## Identifying the outer boundary of a thin diffusion layer

A redox couple in a thin electrolyte layer may face an impermeable wall or a reservoir that fixes its concentrations. Small-signal impedance $Z$ can distinguish them, provided that the test frequencies suit the layer thickness $L$. The example is calculated for a model couple with linear diffusion, finite reaction rate and double-layer charging, without convection or migration.

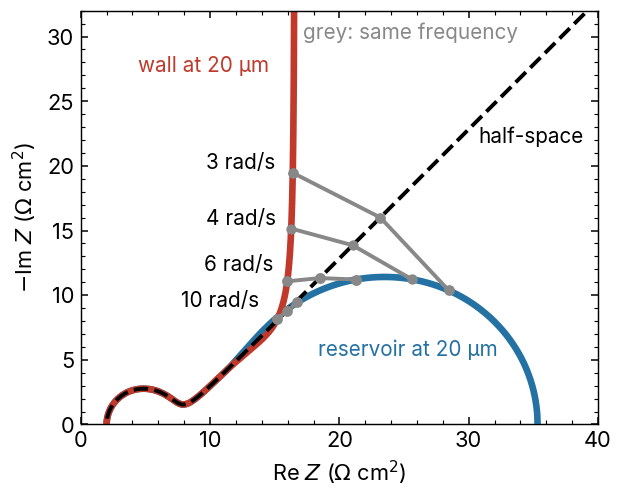

At 6 rad/s the grey link is almost level: $-\mathrm{Im}\,Z$ cannot identify the boundary. $\mathrm{Re}\,Z$ differs by about 5 Ω cm² between wall and reservoir, but an equal error in the assumed ohmic or charge-transfer resistance would mimic that difference.

A second measurement at 3 rad/s removes this ambiguity. Subtracting the two impedances cancels the ohmic resistance and, because double-layer current is negligible here, almost all of the charge-transfer resistance. The direction of the step from 6 to 3 rad/s then decides: follow it along the red curve for a wall and along the blue curve for a reservoir. A half-space gives equal increases in both components.

For another thickness, both frequencies scale as $L^{-2}$ and the step length as $L$. Doubling the layer to 40 µm therefore calls for 1.5 and 0.75 rad/s, and doubles the signal.